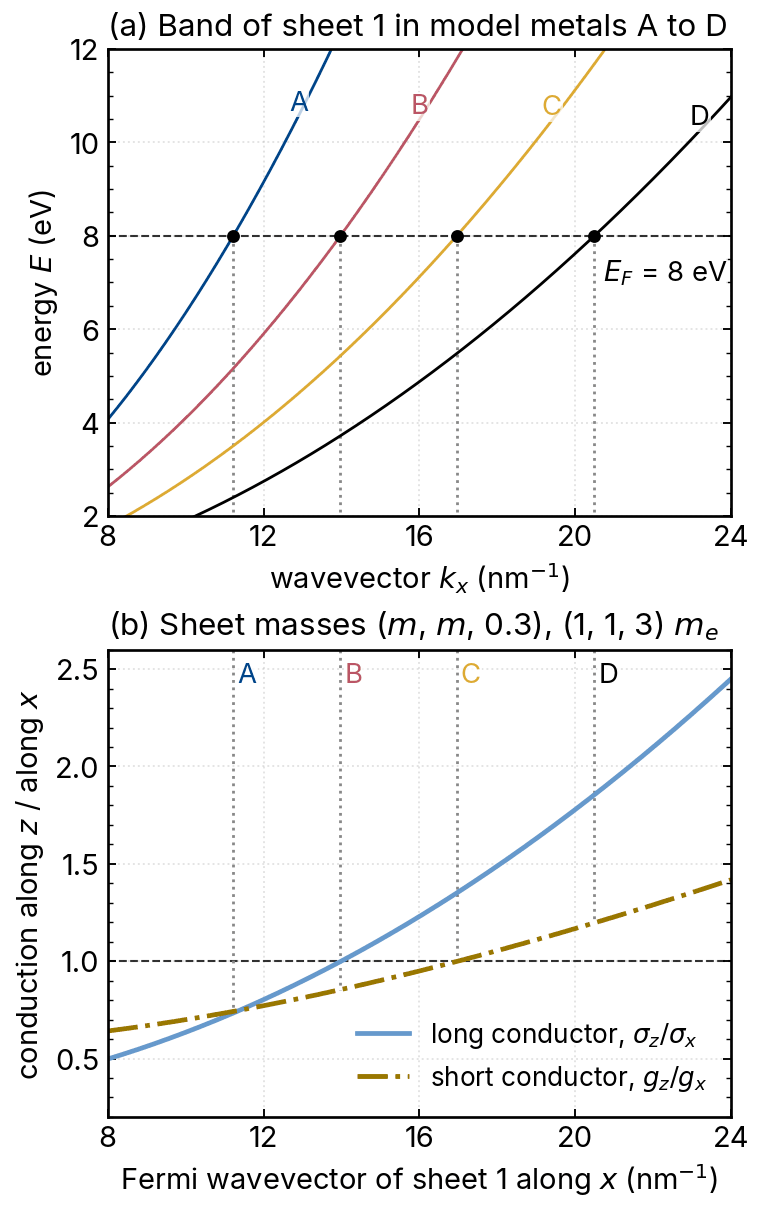

**Problem.** A single-crystal metal layer will carry short links along two perpendicular crystal axes, $x$ and $z$. The links are much shorter than the electron mean free path and join wide contacts. Their conductance per unit of contact area must agree between the two directions to within 5%. The same metal will also form long feed lines, whose direction is still free. Choose the metal from A to D, then the direction of the feed lines.

**What the data sheet describes.** These are four model metals, not real ones. Each has a Fermi surface (the surface in wavevector space that bounds the filled electron states) made of two separate ellipsoidal sheets. The effective masses along $(x, y, z)$, in units of the electron mass $m_e$, are $(m, m, 0.3)$ for sheet 1 and $(1, 1, 3)$ for sheet 2. Only $m$ differs between the metals. The curves in panel (b) follow from adding the conduction of both sheets, with one relaxation time for all electrons and no scattering in the short conductor.

**Step 1. Turn the tolerance into a window.** The links are short, so the olive dash-dotted curve applies. It stays between 0.95 and 1.05 for Fermi wavevectors from about 16 to 18 nm⁻¹.

**Step 2. Find the metal.** Carry that window up to panel (a) and look along the dashed line at the Fermi energy, $E_F = 8$ eV. Only one band crosses it inside the window: that of metal C, at about 17 nm⁻¹.

**Step 3. Check the choice from the masses.** With $\hbar^2/2m_e = 0.0381$ eV nm², the crossing gives

$$\frac{m}{m_e} = \frac{0.0381 \times 17^2}{8} = 1.38 .$$

In a short conductor, each transverse wavevector for which an electron can cross at $E_F$ supplies one channel per spin. The number of channels is therefore set by the shadow that a sheet casts along the current. For current along $x$ the shadow extends along $y$ and $z$, and its area is proportional to $\sqrt{m_y m_z}$. For current along $z$ it is proportional to $\sqrt{m_x m_y}$.

In a long conductor, each sheet contributes its electron density divided by the mass along the current, which is proportional to $\sqrt{m_x m_y m_z}/m_i$ for direction $i$.

For metal C, in relative units:

| | Short, along $x$ | Short, along $z$ | Long, along $x$ | Long, along $z$ |
|---|---:|---:|---:|---:|
| Sheet 1 | 0.64 | 1.38 | 0.55 | 2.52 |
| Sheet 2 | 1.73 | 1.00 | 1.73 | 0.58 |
| Sum | 2.37 | 2.38 | 2.28 | 3.10 |

The short-link sums agree to better than 1%. Neither sheet is isotropic by itself: sheet 1 favours $z$ by 0.74 and sheet 2 favours $x$ by 0.73. The match is a balance between the two, so a change in $m$ would disturb it. The window from Step 1 corresponds to $m$ between about 1.2 and 1.5 $m_e$, which is the margin available to the design.

**Step 4. Orient the feed lines.** The last two columns no longer balance. Follow C's dotted guide in panel (b) to the light-blue curve: its height there is the ratio of the two long-conductor sums, and it lies well above 1. The feed lines should run along $z$.

The difference between the regimes comes from velocity. In a short conductor it enters once, as the rate at which electrons cross. In a long one it enters again, because faster electrons also gain more energy from the field between collisions. This gives extra weight to sheet 1 along $z$, where the mass is only 0.3 $m_e$.

**Choice: metal C, with the feed lines along $z$.**

**What this means for a screening test.** Suppose the candidates had been screened by measuring long bars and keeping the metal with equal conductivity along $x$ and $z$. That test selects the metal whose guide meets the light-blue curve on the dashed line at 1. Continue down the same guide to the olive curve, and you can read how unequal its short links would be. The shortfall along $z$ is about three times the permitted 5%.

For a metal with a single ellipsoidal sheet, the long-bar test would have been sufficient. There the short-conductor ratio is the square root of the long-conductor ratio, so if one equals 1, so does the other. With two sheets, the contributions must be added before the ratio is taken, and the two regimes balance at different values of $m$.

**Using the sheet for another design.** Between the places where the two curves cross 1, they lie on opposite sides of it. A metal with a Fermi wavevector of 15.5 nm⁻¹, for example, would need its long lines along $z$ but its short links along $x$ to get the better conduction in each. If one direction must serve best at both lengths, choose a metal outside that interval: D for current along $z$, or A for current along $x$.